TRAPEZOIDAL RINGING AT A SUPPLY-GRID NODE

Lecturer: Take an ideal supply V_DD that feeds a circuit node through R = 0.1 Ω. The node has a capacitance C = 1 pF to ground. Until t = 0 nothing is drawn and the node sits at V_DD. From t = 0 on, a load draws the constant current I = 50 mA. The current balance for t > 0 is

C dv/dt = (V_DD − v)/R − I.

The settled level is V_DD − IR. Let d be the deviation from it, d = v − (V_DD − IR). Then

dd/dt = −d/τ, with τ = RC and d(0) = IR.

Here τ = 0.100 ps and d(0) = 5 mV. The simulator takes fixed steps h = 10 ps, so h/τ = 100. The time points are tₙ = nh, and the first step uses the slope just after the load has switched on.

Student: The true deviation shrinks by exp(−h/τ) in one step, which is 3.72 × 10⁻⁴⁴ here. Why should I care about a mode that is dead before the first time point?

Lecturer: Because the trapezoidal rule multiplies the deviation by a different number. The claim has three parts. The factor per step is

G = (1 − h/(2τ)) / (1 + h/(2τ)).

For h/τ → ∞ it tends to −1. In that limit the number of steps N in which the alternating deviation falls by a factor exp(1) approaches h/(4τ), in the sense that their ratio tends to 1. I will derive this twice: first from the recurrence for the voltage, then from waves on a transmission line.

ROUTE 1: THE RECURRENCE

Lecturer: The trapezoidal rule advances d by h times the mean of the slopes at the two ends of the step:

dₙ₊₁ = dₙ + (h/2)(−dₙ/τ − dₙ₊₁/τ).

Write x = h/(2τ) and collect terms:

(1 + x) dₙ₊₁ = (1 − x) dₙ.

Since 1 + x > 0, we may divide. This gives dₙ₊₁ = G dₙ with G = (1 − x)/(1 + x), and by repetition dₙ = Gⁿ d₀.

Student: A factor near −1 sounds like an instability.

Lecturer: Test it. Two rearrangements settle the matter:

1 + G = 2/(1 + x) and 1 − G = 2x/(1 + x).

Both are positive for x > 0, so −1 < G < 1 for every positive step. The deviation decays. Its sign alternates when x > 1, that is, when h > 2τ. At h = 2τ the factor is zero, and for h < 2τ it is positive.

The first rearrangement also gives the limit. As x → ∞, 2/(1 + x) → 0 and G → −1. For our node x = 50 and G = −0.9608.

How does the rule's factor part from the true one as the step grows? The plot shows G and exp(−h/τ) against h/τ, the only parameter on which either depends. For h much shorter than τ the two curves agree; beyond h = 2τ the trapezoidal factor is negative and approaches −1, while the true factor goes to zero.

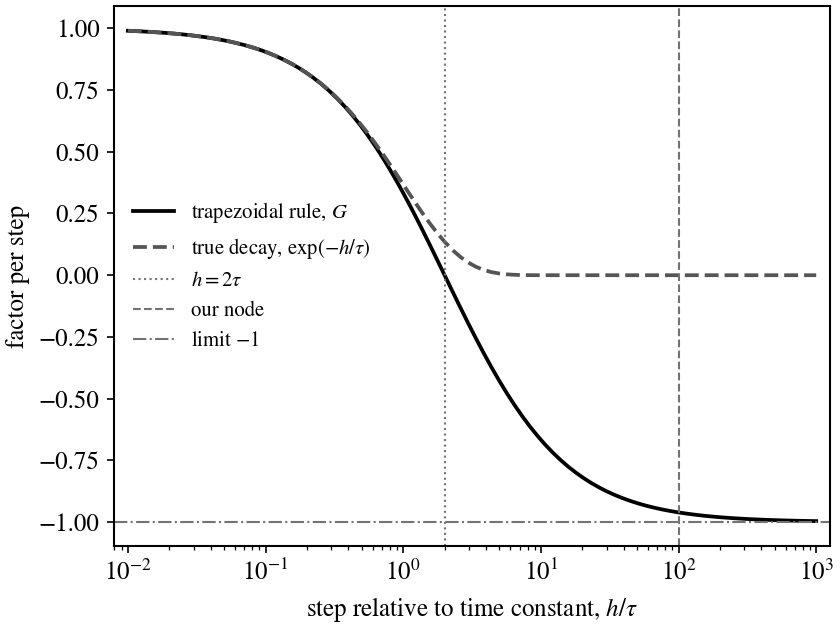

Student: I can follow the algebra, but what in the rule forces the sign to flip?

Lecturer: Solve the rule for the mean deviation over a step:

(dₙ + dₙ₊₁)/2 = −(τ/h)(dₙ₊₁ − dₙ).

Because |G| < 1, the difference on the right is at most 2|dₙ| in size. With dₙ held fixed and h/τ → ∞, the right side goes to zero. The mean must vanish, so dₙ₊₁ → −dₙ. The rule asks for a small mean, and two large values of opposite sign meet that demand.

Student: You have computed the deviation, but the claim is about an error. Those are different things.

Lecturer: They are, so subtract the true solution. The error at tₙ is

εₙ = d₀ [Gⁿ − exp(−nh/τ)].

It is zero at n = 0, where both solutions start from the same value. For n ≥ 1 and G ≠ 0, divide by d₀Gⁿ:

εₙ/(d₀Gⁿ) = 1 − [exp(−h/τ)/G]ⁿ.

As h/τ → ∞, the bracket tends to zero because the exponential vanishes while G → −1. The ratio therefore tends to 1 for each n ≥ 1. In the unresolved limit the error is the alternating sequence d₀Gⁿ, from the first step onward.

Student: Then count the steps.

Lecturer: Let x > 1 and treat N as a continuous count. We need |G|ᴺ = exp(−1), where |G| = (x − 1)/(x + 1). Taking logarithms,

N = 1 / ln[(x + 1)/(x − 1)].

Set u = 1/x, which lies between 0 and 1. The logarithm has the convergent series

ln[(1 + u)/(1 − u)] = 2(u + u³/3 + u⁵/5 + …).

All its terms are positive, so the logarithm exceeds 2u, and

N < 1/(2u) = x/2 = h/(4τ).

As u → 0, the logarithm divided by 2u tends to 1. Hence N divided by h/(4τ) tends to 1, which is the third part of the claim. Keeping one more term of the series gives

N = h/(4τ) − τ/(3h) + …

Student: Put numbers on it.

Lecturer: The estimate h/(4τ) is 25 steps, and the logarithm gives N = 24.9967. The computed deviations from the settled level are:

n = 0: 5 mV
n = 1: −4.80 mV
n = 2: 4.62 mV
n = 3: −4.43 mV
n = 25: −1.84 mV

The last line is the first whole step at which the size has dropped below d₀/exp(1).

Student: A few millivolts. I could ignore that.

Lecturer: Look at the supply current before you do. The current through R is (V_DD − v)/R = I − dₙ/R. With dₙ = GⁿIR this becomes

I_R,n = I(1 − Gⁿ).

At n = 1 the simulator reports 98.0 mA, whereas the settled supply current is 50 mA. The small resistance that keeps the voltage error small divides that same error when you compute the current.

Student: So I halve the step and the ringing halves?

Lecturer: The first amplitude d₀|G| does not halve, because |G| depends on x through (x − 1)/(x + 1). What changes is the duration. In the unresolved limit the decay takes h/(4τ) steps of length h, which is a time h²/(4τ). As long as the halved step is still much longer than τ, halving h halves the number of steps and divides the time by four. At the present step the decay time is 250 ps, for a mode whose own time constant is 0.100 ps.

Student: My grid has many nodes. Which τ do I insert?

Lecturer: One for each mode. Let M be the capacitance matrix and K the conductance matrix, both symmetric and positive definite, so that the deviations obey M dd/dt = −K d. A mode is a vector q with K q = (1/τ) M q. Insert dₙ = cₙ q into the trapezoidal rule:

M q (cₙ₊₁ − cₙ) = −(h/2) K q (cₙ₊₁ + cₙ) = −(h/(2τ)) M q (cₙ₊₁ + cₙ).

Since M q is not zero, the scalar coefficients obey the recurrence we solved. The matrix M + (h/2)K is positive definite and hence invertible, so this is the solution the simulator's step produces. Each mode gets its own factor G.

ROUTE 2: A WAVE ON A LINE

Student: Everything so far is one recurrence. If I distrust it, what else do you have?

Lecturer: A circuit that has the trapezoidal values as its true voltages. Replace the capacitor by a lossless transmission line with characteristic resistance Z, open at its far end, with a one-way delay h/2. Let a be the voltage wave arriving at the node from the line and b the wave leaving the node into the line. Counting current i as positive into the line,

v = a + b and i = (b − a)/Z.

An open end reflects a voltage wave with its sign unchanged. A wave that leaves at tₙ returns one round trip later, so

aₙ₊₁ = bₙ.

Student: And what has that to do with a capacitor?

Lecturer: Solve for the waves: b = (v + Zi)/2 and a = (v − Zi)/2. The return condition then reads

vₙ₊₁ − Z iₙ₊₁ = vₙ + Z iₙ, or vₙ₊₁ − vₙ = Z(iₙ + iₙ₊₁).

The trapezoidal rule for a capacitor, C dv/dt = i, is

vₙ₊₁ − vₙ = (h/(2C))(iₙ + iₙ₊₁).

The two agree when Z = h/(2C). For our step Z = 5 Ω. From here on I work with the line and leave the recurrence for the voltage aside.

Student: An RC circuit with one capacitor cannot oscillate. Where does your line get the ability?

Lecturer: From inductance. A lossless line with one-way delay T has total capacitance T/Z and total inductance TZ. With T = h/2 and Z = h/(2C), the capacitance is C, as it should be, and the inductance is h²/(4C). That is 25 pH here, and it comes from the time step.

Now find the reflection at the node. By superposition, the deviation from the settled state sees no constant sources: the supply becomes a short circuit and the load an open circuit. The line is then terminated by R alone. The current into the line flows out of R, so d = −Ri:

a + b = −(R/Z)(b − a).

Collect b on the left and a on the right:

b(1 + R/Z) = a(R/Z − 1), so b = Γa with Γ = (R − Z)/(R + Z).

Insert Z = h/(2C) and divide numerator and denominator by R:

Γ = (1 − h/(2RC)) / (1 + h/(2RC)).

The return condition gives aₙ₊₁ = Γaₙ. The node deviation is

dₙ = aₙ + bₙ = (1 + Γ)aₙ = 2R aₙ/(R + Z),

a fixed multiple of aₙ, so dₙ₊₁ = Γdₙ. The amplification factor is a reflection coefficient.

Student: Then the limit −1 is a short circuit.

Lecturer: Yes. For h/τ → ∞ the ratio R/Z = 2τ/h goes to zero. The line sees a short circuit, which returns the wave inverted.

Student: You still owe me the decay, and I would like it without the same logarithm of G.

Lecturer: Use energy. Hold each wave constant for one round trip h. At tₙ the line contains the wave that will reach the node during the next interval h. It carries the power aₙ²/Z, so the stored energy is

Wₙ = h aₙ²/Z.

During that interval the resistor absorbs h dₙ²/R. With dₙ = 2R aₙ/(R + Z), the fraction of the stored energy lost per step is

p = (h dₙ²/R)/Wₙ = 4RZ/(R + Z)².

The line is lossless, so Wₙ₊₁ = (1 − p)Wₙ. The amplitude falls by exp(1) when the energy falls by exp(2):

(1 − p)ᴺ = exp(−2), so N = −2/ln(1 − p).

As R/Z → 0, p → 0. Then −ln(1 − p)/p → 1, and p divided by 4R/Z tends to 1. Therefore N approaches

2/(4R/Z) = Z/(2R) = h/(4RC) = h/(4τ),

again in the sense that the ratio tends to 1. Here p = 0.0769 and N = 24.9967, the number found by the first route.

Student: Why does so small a capacitor keep a resistor busy for so many steps?

Lecturer: Compare the energies at the start. From d₀ = 2R a₀/(R + Z), the incoming wave is a₀ = d₀(R + Z)/(2R) = 128 mV. The outgoing wave is b₀ = Γa₀ = −122 mV. They nearly cancel, and their sum is d₀ = 5 mV. The line energy divided by the capacitor's deviation energy Cd₀²/2 is

(h a₀²/Z)/(C d₀²/2) = (1 + Z/R)²,

where h/Z = 2C was used. This ratio is 2601. The resistor has to remove that larger energy, a fraction p at a time.

WHAT EACH ROUTE ASSUMES

Student: Both routes contain the trapezoidal rule. In what sense are they independent?

Lecturer: The rule is the object under study, so both must contain it. They part after that. Route 1 eliminates the current, iterates the voltage and expands a logarithm. Route 2 keeps voltage and current, matches waves at a resistor and balances energy.

Their shared premises are these:
– R and C are positive and constant, and the source is constant after t = 0.
– The first step uses the slope just after the load has switched on.
– The equations of each step are solved without residual error.
– The sign alternates for h > 2τ, and the limits −1 and h/(4τ) refer to h/τ → ∞.

Route 1 further assumes that the slope is −d/τ. It needs no circuit picture, and through the vectors q it covers coupled nodes with symmetric positive definite M and K. Each step uses its own h, so if the step changes, the factors G for the successive steps are multiplied.

Route 2 further assumes a lossless line, an open far end, a resistor without memory, and superposition. As written it treats one capacitor and one resistor. It also assumes a fixed h, because h sets both the delay and Z.

Student: And if my simulator starts differently?

Lecturer: Then the starting amplitude changes and the trapezoidal factor stays. Suppose the first step is backward Euler, which uses the slope at the end of the step: d₁ = d₀ − (h/τ)d₁. This gives

d₁ = d₀/(1 + h/τ),

which is 0.0495 mV for our node. The trapezoidal steps that follow multiply this smaller deviation by the same G = −0.9608, and it again needs N = 24.9967 steps to fall by a factor exp(1).